\section*{Crossover kinetics of ultraviolet organic oxidation}

When ultraviolet light oxidises an organic impurity through hydroxyl radicals, the impurity has to compete for each radical with everything else in the water. This competition makes its concentration fall linearly in time when it captures most of the radicals, and exponentially when the background captures most of them. We derive the law that joins the two regimes from a model with one radical and two loss channels, evaluate it for a model of urea in make-up water, and compare it with the general radical balance.

\section{One radical, two loss channels}

Follow a uniform parcel of water at constant volume and temperature from the time $t=0$ at which irradiation starts. The parcel is either a stirred batch or a slice of a plug flow that is mixed across the pipe and exchanges nothing with its neighbours. In the second case, $t$ at the outlet is the residence time. Let $C$ be the molar concentration of the organic, with $C(0)=C_0$, and $r$ that of the hydroxyl radical, with $r(0)=0$. The premises are these:

\begin{enumerate}
\item The light produces radicals at a constant rate $G$ per unit volume.
\item The organic reacts at the rate $kCr$. The constant $k$ counts successful attacks, each of which removes one radical and one organic molecule. The organic has no other sink or source, and the products take no further part.
\item All other radical loss is background scavenging at the rate $sr$, with a constant frequency $s>0$.
\end{enumerate}

By the second premise, $C$ counts parent molecules and does not include carbon that remains in the products. The rate equations are
\begin{equation}
\frac{dr}{dt}=G-(kC+s)\,r, \qquad \frac{dC}{dt}=-kCr .
\label{eq:rates}
\end{equation}

The smallest model adds a fourth premise: radicals are consumed as fast as they are made, so that production equals loss at each instant. This replaces the first rate equation and its initial condition by
\begin{equation}
r=\frac{G}{kC+s}.
\label{eq:steady}
\end{equation}
Section~\ref{sec:general} removes this premise and bounds its effect.

A radical now has two possible fates, chosen in the ratio $kC:s$. The fraction that reacts with the organic is
\begin{equation}
\eta=\frac{kC}{kC+s}=\frac{C}{C+C_*}, \qquad C_*=\frac{s}{k}.
\label{eq:eta}
\end{equation}
The crossover concentration $C_*$ is the concentration at which the two channels take equal shares. Inserting Eq.~(\ref{eq:steady}) into the second rate equation leaves one equation in one variable:
\begin{equation}
\frac{dC}{dt}=-G\eta=-\frac{GC}{C+C_*}.
\label{eq:model}
\end{equation}

Neither channel can be dropped without losing the crossover. Without $s$ in the denominator of Eq.~(\ref{eq:steady}), the removal rate is the constant $G$ for as long as any organic remains. Without $kC$ in that denominator, the rate is proportional to $C$ at every concentration.

\section{Solution in closed form}

Separate the variables in Eq.~(\ref{eq:model}):
\begin{equation}
\left(1+\frac{C_*}{C}\right)dC=-G\,dt .
\end{equation}
Integration from $C_0$ to $C$ gives the crossover law,
\begin{equation}
(C_0-C)+\frac{s}{k}\ln\frac{C_0}{C}=Gt .
\label{eq:law}
\end{equation}

Each term is an amount of radicals per unit volume. The right side is the amount supplied, which we call the radical dose. The first term on the left is the amount spent on the organic, one radical per molecule. The logarithmic term is the remainder, which the background has taken. Each tenfold reduction of $C$ therefore loses the same amount, $C_*\ln 10$, to the background, however little organic is left.

Equation~(\ref{eq:law}) gives the time needed to reach a target concentration. To obtain the concentration at a given time, define
\begin{equation}
x=\frac{C}{C_*}, \qquad x_0=\frac{C_0}{C_*}, \qquad \kappa=\frac{G}{C_*}=\frac{Gk}{s}.
\end{equation}
Division by $C_*$ turns the law into $x+\ln x=x_0+\ln x_0-\kappa t$, and exponentiation gives
\begin{equation}
x\,e^{x}=x_0\,e^{x_0-\kappa t}.
\label{eq:exp}
\end{equation}
The principal branch of the Lambert function $W$ is defined for $z>0$ as the positive solution of $We^{W}=z$. Hence
\begin{equation}
C(t)=C_*\,W\!\left(x_0\,e^{x_0-\kappa t}\right).
\label{eq:lambert}
\end{equation}
The fraction remaining, $C/C_0$, thus depends on two dimensionless quantities: the starting point $x_0$ and the scaled time $\kappa t$.

\section{Zero order, first order and the crossover}

Define the apparent reaction order $n$ as the logarithmic slope of the removal rate $v=-dC/dt$ against concentration. From Eq.~(\ref{eq:model}),
\begin{equation}
n=\frac{d\ln v}{d\ln C}=\frac{C_*}{C+C_*}=1-\eta .
\label{eq:order}
\end{equation}
The apparent order equals the fraction of radicals lost to the background. It tends to 0 for $C\gg C_*$, equals $1/2$ at $C=C_*$, and tends to 1 for $C\ll C_*$.

At high concentration the removal rate falls short of $G$ by the fraction $1/(1+x)$. For $x\gg1$ the decay approaches the straight line
\begin{equation}
C\simeq C_0-Gt ,
\label{eq:zero}
\end{equation}
which lies below the solution by $C_*\ln(C_0/C)$. The rate constant does not appear in this line, because the radical supply limits the removal.

For low concentration, rewrite Eq.~(\ref{eq:exp}) as
\begin{equation}
C=C_0\,e^{-\kappa t}\,e^{(C_0-C)/C_*}.
\label{eq:factor}
\end{equation}
Since $0<C\le C_0$, the last factor lies between 1 and $e^{x_0}$, so that
\begin{equation}
C_0\,e^{-\kappa t}\le C\le C_0\,e^{x_0}\,e^{-\kappa t}.
\label{eq:first}
\end{equation}
A feed with $x_0\ll1$ therefore follows first-order decay with the constant $\kappa$ from the start.

A feed with $x_0>1$ passes through the crossover. Setting $C=C_*$ in Eq.~(\ref{eq:law}) gives the crossover time
\begin{equation}
t_*=\frac{x_0-1+\ln x_0}{\kappa}.
\label{eq:tstar}
\end{equation}
Once $C\ll C_*$, Eq.~(\ref{eq:factor}) approaches the upper bound in Eq.~(\ref{eq:first}). Because $x_0/\kappa=C_0/G$, this tail can be written
\begin{equation}
C\simeq C_0\,e^{-\kappa\,(t-C_0/G)} .
\label{eq:tail}
\end{equation}
It is the first-order decay delayed by $C_0/G$, the time needed to supply one radical for every molecule in the feed.

\section{A model of urea in make-up water}

We represent urea by a slowly reacting model solute with an assumed rate constant $k=1.0 \times 10^{6}$~L/(mol\,s). For contrast we treat a fast model solute with an assumed $k=1.0 \times 10^{10}$~L/(mol\,s), in a separate parcel. Both parcels have an assumed scavenging frequency $s=1000$~s$^{-1}$ and an assumed production rate $G=1.0 \times 10^{-6}$~mol/(L\,s). All results below belong to this model and are not measured properties of urea or of a reactor.

Each feed contains $C_0=2.0 \times 10^{-6}$~mol/L. For urea, CO(NH$_2$)$_2$, with one carbon atom of mass $12$~amu per molecule, this is $24$~$\mu$g of carbon per litre. Equations~(\ref{eq:eta}) and (\ref{eq:law}) give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
Quantity & Model urea & Fast solute \\
\hline
$C_*$ (mol/L) & $0.0010$ & $1.0 \times 10^{-7}$ \\
$x_0$ & $0.0020$ & $20$ \\
Initial radical share $\eta$ & $0.00200$ & $0.952$ \\
Initial order $n$ & $0.998$ & $0.0476$ \\
$\kappa$ (s$^{-1}$) & $0.0010$ & $10$ \\
Time to $C/C_0=0.5$ (s) & $694$ & $1.07$ \\
Time to $C/C_0=0.1$ (s) & $2304$ & $2.03$ \\
Time to $C/C_0=0.01$ (s) & $4607$ & $2.44$ \\
\hline
\end{tabular}
\end{center}

The same feed concentration lies above the crossover for the fast solute and below it for the model urea. Whether a concentration counts as high or low is decided by its ratio to $s/k$.

The fast solute shows both regimes. After $1$~s, Eq.~(\ref{eq:lambert}) gives $C/C_0=0.532$, against $0.500$ from the straight line of Eq.~(\ref{eq:zero}). The crossover comes at $t_*=2.20$~s. After $3$~s the fraction remaining is $4.536 \times 10^{-5}$, against $4.540 \times 10^{-5}$ from the tail formula, Eq.~(\ref{eq:tail}). The first tenfold reduction takes $2.03$~s and the second $0.410$~s.

The plot below shows the time that the fast solute needs to reach a fraction $C/C_0$, from Eq.~(\ref{eq:law}) with $x_0=20$ and $\kappa=10$~s$^{-1}$, so that the decay runs from right to left. For $C\gg C_*$ the law stays close to the zero-order limit, Eq.~(\ref{eq:zero}), which is curved on this logarithmic axis and levels off at $C_0/G=2.0$~s. For $C\ll C_*$ it joins the first-order tail, Eq.~(\ref{eq:tail}), along which each tenfold reduction takes a further $0.230$~s.

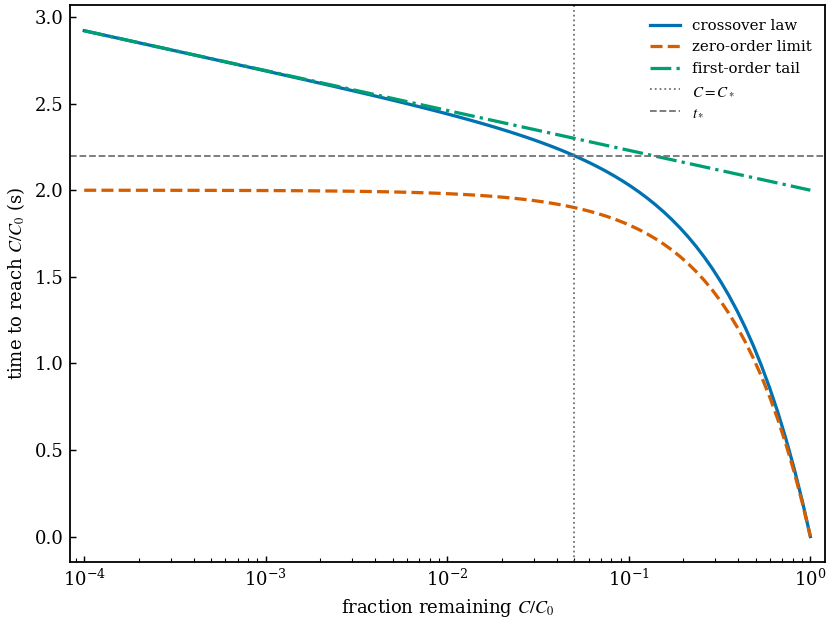

The model urea stays in the first-order regime. By Eq.~(\ref{eq:first}), its concentration exceeds $C_0e^{-\kappa t}$ by at most $0.20$\,\% at any time. Its first tenfold reduction takes $2304$~s and its second $2303$~s.

The cost of removal is the number of radicals supplied per molecule destroyed, $Gt/(C_0-C)$. Over the first tenfold reduction it is $1.13$ for the fast solute and $1280$ for the model urea. In the latter case the background takes $99.92$\,\% of the dose.

\section{Sizing the reactor}

Take a residence time $t_R=60$~s. For the model urea, Eq.~(\ref{eq:lambert}) gives an outlet fraction $C/C_0=0.942$, a removal of $5.8$\,\%. To reach a specified outlet concentration $C_1$ in the same time, solve Eq.~(\ref{eq:law}) for the production rate at fixed $s$, or for the scavenging frequency at fixed $G$:
\begin{equation}
G_{\mathrm{req}}=\frac{(C_0-C_1)+(s/k)\ln(C_0/C_1)}{t_R},
\qquad
s_{\mathrm{req}}=k\,\frac{Gt_R-(C_0-C_1)}{\ln(C_0/C_1)} .
\label{eq:design}
\end{equation}
A positive $s_{\mathrm{req}}$ requires $Gt_R>C_0-C_1$, since no reduction of the background can make up for a supply of less than one radical per molecule to be removed.

For a tenfold reduction of the model urea, $G$ must rise by a factor of $38.4$, or $s$ must fall by a factor of $39.6$, to $25.3$~s$^{-1}$. The two factors are close because the first-order constant contains $G$ and $s$ through their ratio.

The two measures act differently above the crossover. Doubling $G$ halves the treatment time for either solute. Halving $s$ halves the logarithmic term and leaves the other term unchanged. It shortens the first tenfold reduction by $50.0$\,\% for the model urea and by $5.7$\,\% for the fast solute.

\section{Comparison with the general balance}
\label{sec:general}

Now drop the fourth premise, allow any number of organics with concentrations $C_i$ and rate constants $k_i$, and let $G$ depend on time. Each organic obeys the second premise, and $s$ remains constant:
\begin{equation}
\frac{dr}{dt}=G-sr-\sum_i k_iC_i\,r, \qquad \frac{dC_i}{dt}=-k_iC_i\,r .
\label{eq:many}
\end{equation}
Define the radical exposure $\Phi(t)=\int_0^t r\,dt'$. The second equation integrates to
\begin{equation}
C_i=C_{i0}\,e^{-k_i\Phi}.
\label{eq:exposure}
\end{equation}
In the first equation, replace each $-k_iC_ir$ by $dC_i/dt$ and integrate from $r(0)=0$. The result is the general balance,
\begin{equation}
\int_0^t G\,dt'=\sum_i\left(C_{i0}-C_i\right)+s\Phi+r .
\label{eq:general}
\end{equation}
Every radical supplied has attacked an organic, has been scavenged, or is still present.

\subsection*{The radicals still present}

For one organic and constant $G$, Eq.~(\ref{eq:exposure}) gives $\Phi=k^{-1}\ln(C_0/C)$, and the balance becomes
\begin{equation}
(C_0-C)+\frac{s}{k}\ln\frac{C_0}{C}=G\,(t-\delta), \qquad \delta=\frac{r(t)}{G}.
\label{eq:lag}
\end{equation}
This is the crossover law evaluated at an earlier time. If $C_m(t)$ denotes the solution of the smallest model, Eq.~(\ref{eq:lambert}), then the solution of Eq.~(\ref{eq:rates}) is $C(t)=C_m(t-\delta)$.

To bound the lag $\delta$, note that $r\ge0$, so Eq.~(\ref{eq:rates}) implies $d(re^{st})/dt\le Ge^{st}$. Integration gives
\begin{equation}
0\le\delta\le\frac{1-e^{-st}}{s}<\frac{1}{s}.
\end{equation}
By Eq.~(\ref{eq:model}), $\ln C_m$ falls at the rate $G/(C_m+C_*)$, which is less than $\kappa$. Over the interval $\delta$ it therefore changes by less than $\kappa/s$:
\begin{equation}
0\le\ln\frac{C(t)}{C_m(t)}<\frac{Gk}{s^2}.
\label{eq:bound}
\end{equation}
With the parameters of the table, the lag is below $1.0$~ms. The bound $Gk/s^2$ is $1.0 \times 10^{-6}$ for the model urea and $0.010$ for the fast solute. The condition $Gk/s^2\ll1$ is thus sufficient for the smallest model to reproduce the concentration given by the two rate equations.

\subsection*{A second organic in the same water}

Restore the fourth premise, which removes the term $r$ from Eq.~(\ref{eq:general}), and keep $G$ constant. Add to the model urea a competitor with initial concentration $B_0$ and rate constant $k_B$. Both experience the same exposure, so the fraction of the competitor that remains is $(C/C_0)^{k_B/k}$, and
\begin{equation}
Gt=(C_0-C)+\frac{s}{k}\ln\frac{C_0}{C}
+B_0\left[1-\left(\frac{C}{C_0}\right)^{k_B/k}\right].
\label{eq:mixture}
\end{equation}
The last term is less than $B_0$. A competitor that is consumed therefore delays the removal of urea by less than $B_0/G$, whatever its rate constant.

Let the competitor be the fast solute, with $B_0=C_0$. Its initial scavenging frequency $k_BB_0$ is $20$ times $s$, yet it adds at most $2.0$~s to the $2304$~s of the first tenfold reduction. If the same frequency were maintained as part of the constant background, Eq.~(\ref{eq:law}) would give $4.84 \times 10^{4}$~s. A scavenger that is used up cannot in general be counted in $s$ at its initial strength.

The condition for counting it follows from the inequality $z-z^2/2\le1-e^{-z}\le z$ for $z\ge0$. With $z=k_B\Phi$, the last term of Eq.~(\ref{eq:mixture}) is $B_0(1-e^{-z})$, which falls short of $k_BB_0\Phi$ by a fraction of at most
\begin{equation}
\frac{z}{2}=\frac{k_B}{2k}\ln\frac{C_0}{C}.
\end{equation}
When this fraction is much less than 1, the competitor simply adds $k_BB_0$ to $s$. The same holds when its concentration is kept constant by replenishment. In either case the general balance reduces to the crossover law, Eq.~(\ref{eq:law}), with the crossover concentration raised to $(s+k_BB_0)/k$.